\section*{What changes the radiative lifetime of an exciton in a well?}

\textbf{Lecturer.} Here is the question. A model InGaAs/InP quantum well holds heavy-hole excitons in one of two forms. Either they are a free gas at 20 K, or each bright exciton sits in a localised centre-of-mass state $\psi\propto\exp[-R^2/(2l^2)]$ with an assumed length $l=$ 8 nm. We change one condition at a time: the temperature, the length $l$, the exciton mass, the refractive index, and access to the dark spin states. Which way does each lifetime move, and by what factor?

\textbf{Student.} I can't predict anything until I know what is held fixed.

\textbf{Lecturer.} Then here are the premises. The well is much thinner than the wavelength and lies in a lossless medium of uniform index $n$. The exciton dipole lies in the plane. All excitons emit at the same angular frequency $\omega$, and emission is their only loss. The free gas is dilute enough for Boltzmann statistics, has energy $\hbar^2K^2/(2M)$ at in-plane wavevector $K$, and thermalises faster than it emits. We compute rates to lowest order in the coupling to light and leave out radiative energy shifts.

\textbf{Student.} And the spins?

\textbf{Lecturer.} Electron spin $\pm1/2$ and heavy-hole spin $\pm3/2$ give four states, with total projections $\pm1$ and $\pm2$. We take them as degenerate. The two with $\pm1$ are bright; the two with $\pm2$ are dark and do not emit. By convention $\tau_0=1/\Gamma_0$ is the lifetime of the \emph{population}, not of the amplitude, of a bright exciton with $K=0$.

\subsection*{The result we shall use}

\textbf{Student.} Why isn't the lifetime of the gas simply $\tau_0$, or $2\tau_0$ if half the states are dark?

\textbf{Lecturer.} Because the photon must carry away the in-plane wavevector. Its total wavevector is $k_0=n\omega/c$, so its normal component is $k_z=\sqrt{k_0^2-K^2}$. That is real for $K<k_0$, inside the light cone. Treat the exciton as a sheet of current with amplitude $J$. The sheet radiates the power $\mathrm{Re}(Z)|J|^2/4$ per area, where the wave impedance $Z$ depends on whether the dipole is transverse (T) or longitudinal (L) to $\mathbf K$:
\begin{equation}
Z_T=\frac{\omega\mu_0}{k_z},\qquad Z_L=\frac{k_z}{\omega n^2\varepsilon_0}.
\label{eq:Z}
\end{equation}
At $K=0$ both equal $\mu_0c/n$. At fixed dipole and frequency the decay rate is proportional to the power, so
\begin{equation}
\Gamma_T=\Gamma_0\frac{k_0}{k_z},\qquad
\Gamma_L=\Gamma_0\frac{k_z}{k_0}\qquad(K<k_0).
\label{eq:rates}
\end{equation}
Outside the cone $Z$ is imaginary and the rate is zero.

\textbf{Student.} But $\Gamma_T$ diverges at the edge of the cone. Doesn't that ruin any average?

\textbf{Lecturer.} No, because $K\,dK=-k_z\,dk_z$ cancels the $1/k_z$. Now look at how each form of exciton is spread over wavevectors. In both cases the normalised weight is a Gaussian,
\begin{equation}
w(K)=\frac{s^2}{\pi}e^{-s^2K^2},\qquad
s^2=\frac{\hbar^2}{2Mk_BT}\ \text{(free)},\qquad
s^2=l^2\ \text{(localised)}.
\label{eq:w}
\end{equation}
The first is the Boltzmann factor. The second is the squared Fourier transform of $\psi$.

\textbf{Student.} The gas is a mixture and the localised state is a superposition. May you treat them alike?

\textbf{Lecturer.} For the total rate, yes. Photons with different in-plane wavevectors are different final states, so their rates add without cross terms. The polarisations also work out alike. In the gas both bright states are equally filled. In the localised state a dipole at angle $\varphi$ to $\mathbf K$ decays at $\Gamma_L\cos^2\varphi+\Gamma_T\sin^2\varphi$, and the round weight averages this over $\varphi$. Both give $(\Gamma_T+\Gamma_L)/2$. With $u=k_z/k_0$ and $q=k_0^2s^2$, the mean rate of a bright exciton is
\begin{equation}
\Gamma_b=\Gamma_0\,q\int_0^1(1+u^2)\,e^{-q(1-u^2)}\,du .
\label{eq:full}
\end{equation}
For small $q$ the exponential tends to 1, the integral to $4/3$, and $\Gamma_b$ to $4q\Gamma_0/3$.

\textbf{Student.} So the factor $q$ is the share of the weight inside the cone?

\textbf{Lecturer.} Yes. That share is $1-e^{-q}$, which is $q$ to first order. The $4/3$ is the mean of $(\Gamma_T+\Gamma_L)/(2\Gamma_0)$ over the area of the cone. In the free gas half the excitons are dark, so its mean rate is $\Gamma_b/2$. Inserting the two values of $s^2$ gives
\begin{equation}
\tau_{\rm free}=\frac{3Mk_BT}{\hbar^2k_0^2}\,\tau_0,\qquad
\tau_{\rm loc}=\frac{3}{4k_0^2l^2}\,\tau_0 .
\label{eq:result}
\end{equation}
The second lifetime belongs to an exciton in a bright state.

\textbf{Student.} How small must $q$ be?

\textbf{Lecturer.} Expand the exponential in (\ref{eq:full}) one order further. The integral becomes $4/3-4q/5$, so to first order the lifetime is longer than (\ref{eq:result}) by the fraction $3q/5$.

\subsection*{The starting point in numbers}

\textbf{Lecturer.} For the index I use the high-frequency dielectric constant of the InP barriers, 9.6 at 300 K (compiled value, Rakita 2019). The model applies $n=\sqrt{\varepsilon_\infty}=$ 3.10 to the whole stack, at the photon frequency and at every temperature. The other parameters are assumed: a photon energy of 0.85 eV, a mass $M=$ 0.15 $m_e$, and $\tau_0=$ 20 ps. Then $k_0=$ 0.0133 nm$^{-1}$, and
\begin{equation}
\tau_{\rm free}=1.14\ \text{ns},\qquad
\tau_{\rm loc}=1.32\ \text{ns}.
\end{equation}
The values of $q$ are 0.026 for the gas and 0.011 for the localised state. The first-order corrections are therefore 1.6 and 0.68 percent, and I leave them out of the next five changes.

\subsection*{Change 1: raise the temperature to 60 K}

\textbf{Student.} The hot excitons have more energy to give away. I'd say the free gas decays faster.

\textbf{Lecturer.} Where does the extra energy sit?

\textbf{Student.} In the centre-of-mass motion. So it sits at larger $K$, which is outside the cone. Then fewer excitons can emit, and the lifetime goes up.

\textbf{Lecturer.} That is the sign. For the size, the Gaussian in (\ref{eq:w}) covers an area of $K$ space proportional to $T$, while the cone keeps its area. The share inside falls as $1/T$. Tripling $T$ triples the lifetime:
\begin{equation}
\tau_{\rm free}:\ 1.14\ \text{ns}\ \longrightarrow\ 3.43\ \text{ns}.
\end{equation}

\textbf{Student.} And the localised exciton must follow, since it sits in the same warm crystal.

\textbf{Lecturer.} Its spread in $K$ comes from $l$, not from a thermal distribution. As long as it stays in the state $\psi$, the temperature does not enter, and $\tau_{\rm loc}$ remains 1.32 ns.

\textbf{Student.} Then the order of the two lifetimes can switch!

\textbf{Lecturer.} It does. Setting the two expressions in (\ref{eq:result}) equal gives
\begin{equation}
T_\times=\frac{\hbar^2}{4Mk_Bl^2}=23.0\ \text{K}.
\label{eq:cross}
\end{equation}
Both $\tau_0$ and $k_0$ have cancelled. At 20 K the localised exciton lives longer; at 60 K the free gas does.

\subsection*{Change 2: widen the localised state to 12 nm}

\textbf{Student.} Here I'm confident. The same single exciton is smeared over a larger area, so its dipole is diluted and it emits more slowly.

\textbf{Lecturer.} The dipole per area is diluted, but what does light with a much longer wavelength respond to?

\textbf{Student.} To the total dipole, summed in phase. That is $\int\psi\,d^2R$. The normalised amplitude falls as $1/l$ and the area grows as $l^2$, so the sum grows as $l$.

\textbf{Lecturer.} And the power goes as its square, so the rate grows as $l^2$. In $K$ space the wider state is narrower, and more of it lies inside the cone. The lifetime falls by the factor 2.25:
\begin{equation}
\tau_{\rm loc}:\ 1.32\ \text{ns}\ \longrightarrow\ 0.585\ \text{ns}.
\end{equation}
The free gas contains no $l$ and does not respond.

\subsection*{Change 3: make the exciton heavier by a factor 1.4}

\textbf{Lecturer.} Keep $\tau_0$ and $\omega$ fixed, and change $M$.

\textbf{Student.} For the gas, a heavier particle at the same thermal energy has a larger momentum. The weight moves out of the cone, so the lifetime rises in proportion to $M$. For the localised exciton there is no $M$ in the formula, so nothing happens.

\textbf{Lecturer.} The first part is right. The second holds if $l$ is fixed. Suppose instead that the trap is fixed, with the potential $\kappa R^2/2$ and the exciton in its ground state.

\textbf{Student.} Then a heavier exciton sits more tightly. So $l$ shrinks, and by Change 2 the lifetime must rise after all.

\textbf{Lecturer.} By how much follows from the oscillator ground state:
\begin{equation}
l^2=\frac{\hbar}{\sqrt{\kappa M}}\quad\Longrightarrow\quad
\tau_{\rm loc}\propto\frac{1}{l^2}\propto\sqrt{M}.
\label{eq:trap}
\end{equation}
So the gas goes from 1.14 to 1.60 ns. The trapped exciton shrinks from 8 to 7.35 nm, and its lifetime goes from 1.32 to 1.56 ns. The signs agree, but the trapped exciton responds as the square root.

\subsection*{Change 4: raise the index by a factor 1.1}

\textbf{Lecturer.} Hold the transition dipole and $\omega$ fixed, and raise $n$ everywhere.

\textbf{Student.} The cone widens, since $k_0\propto n$. Its area goes as $n^2$, so both lifetimes fall as $1/n^2$.

\textbf{Lecturer.} You have kept $\tau_0$ fixed. May you?

\textbf{Student.} The impedance at $K=0$ is $\mu_0c/n$. So a sheet with the same current radiates less, and $\tau_0$ grows as $n$. Now the two effects oppose each other. Couldn't they cancel?

\textbf{Lecturer.} Compare the powers: $\tau\propto\tau_0/k_0^2\propto n/n^2=1/n$. The wider cone wins, and both lifetimes fall by the factor 1.1:
\begin{equation}
\tau_{\rm free}\to 1.04\ \text{ns},\qquad
\tau_{\rm loc}\to 1.20\ \text{ns}.
\end{equation}

\textbf{Student.} I don't trust it. The sheet at $K=0$ gets slower while the localised exciton in the same sheet gets faster?

\textbf{Lecturer.} Check it without any light cone. Let the dipole per area be $d_0\psi(\mathbf R)$. A state with $K=0$ spread evenly over a large area radiates the total power $P_0$. The small localised state acts as a point dipole $D=d_0\int\psi\,d^2R=2\sqrt{\pi}\,l\,d_0$ and radiates $P_{\rm loc}$:
\begin{equation}
P_0=\frac{\mu_0c\,\omega^2d_0^2}{4n},\qquad
P_{\rm loc}=\frac{n\mu_0\omega^4D^2}{12\pi c},\qquad
\frac{P_{\rm loc}}{P_0}=\frac43\,k_0^2l^2 .
\label{eq:dipole}
\end{equation}
The second expression is the power of an oscillating dipole in a medium of index $n$. The sheet emits as $1/n$, the point dipole as $n$, and their ratio returns $\tau_{\rm loc}$ of (\ref{eq:result}), including the $4/3$.

\subsection*{Change 5: open or close the dark states}

\textbf{Student.} Dark states emit nothing, so removing them should change nothing.

\textbf{Lecturer.} In the gas, thermalisation includes the spins. Of $N$ excitons, $N/2$ are dark at any moment. What do those do to the decay of $N$?

\textbf{Student.} They wait. The rate per exciton is halved because half of them sit in reserve. If they are shut out, every exciton is bright and the gas decays twice as fast.

\textbf{Lecturer.} Right: with all excitons kept in the two bright states, equally filled, $\tau_{\rm free}$ drops from 1.14 to 0.571 ns. For the localised exciton the change runs the other way, because we began with a bright state. Let spin flips spread it evenly over all four states faster than it emits. Then its lifetime doubles, from 1.32 to 2.63 ns.

\subsection*{Change 6: push both laws too far}

\textbf{Student.} One last objection. Cool the gas to 0.1 K. The linear law gives 5.71 ps, which is shorter than $\tau_0$. At zero temperature the lifetime would vanish.

\textbf{Lecturer.} What does the distribution do as you cool?

\textbf{Student.} It shrinks into the cone. Once nearly all of it is inside, further cooling can't bring in more. So the lifetime should stop following $T$.

\textbf{Lecturer.} For large $q$ the weight gathers at $K=0$, where both rates are $\Gamma_0$. Hence $\Gamma_b\to\Gamma_0$, and with half the excitons dark, $\tau_{\rm free}\to2\tau_0$. At 0.1 K we have $q=$ 5.25, and the integral (\ref{eq:full}) gives
\begin{equation}
\tau_{\rm free}=39.3\ \text{ps},\qquad 2\tau_0=40.0\ \text{ps}.
\end{equation}
This keeps the premises of a Boltzmann gas and four degenerate spin states.

On cooling, the full lifetime of the gas bends away from the linear law and levels off at $2\tau_0$. Both are plotted against temperature for $M=$ 0.15 $m_e$, $\tau_0=$ 20 ps and a photon energy of 0.85 eV, together with the small-$q$ value of $\tau_{\rm loc}$ for $l=$ 8 nm. At the warm end the two gas curves run together and cross the localised level near 23.0 K.

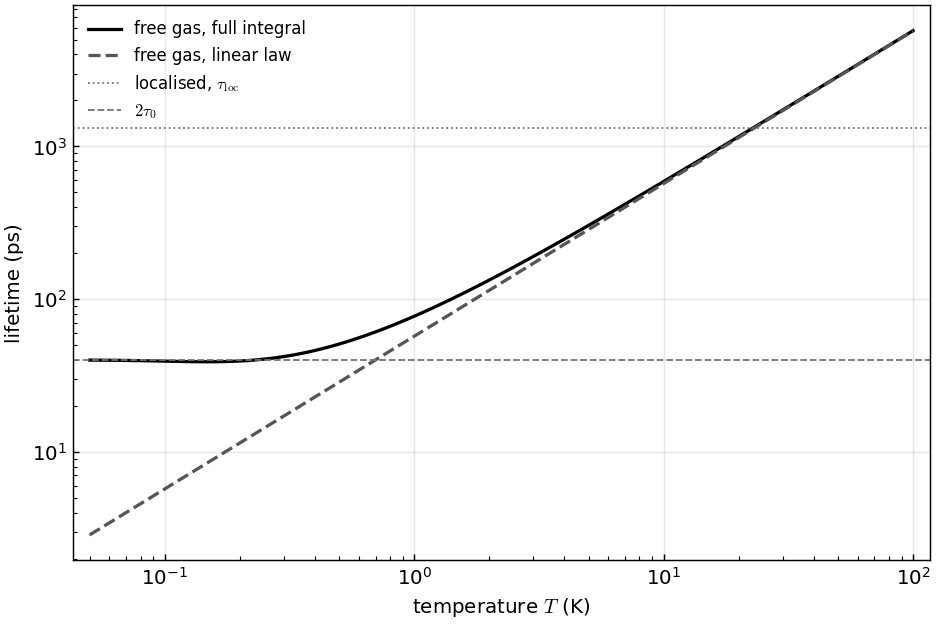

\textbf{Student.} Then the localised law must fail in the same way for a large $l$. At $l=$ 80 nm it predicts 13.2 ps, again below $\tau_0$.

\textbf{Lecturer.} There $q=k_0^2l^2=$ 1.14, which is not small, and (\ref{eq:full}) gives 24.4 ps. As $l$ grows without bound the lifetime tends to $\tau_0$, not to $2\tau_0$, because this exciton is in a bright state.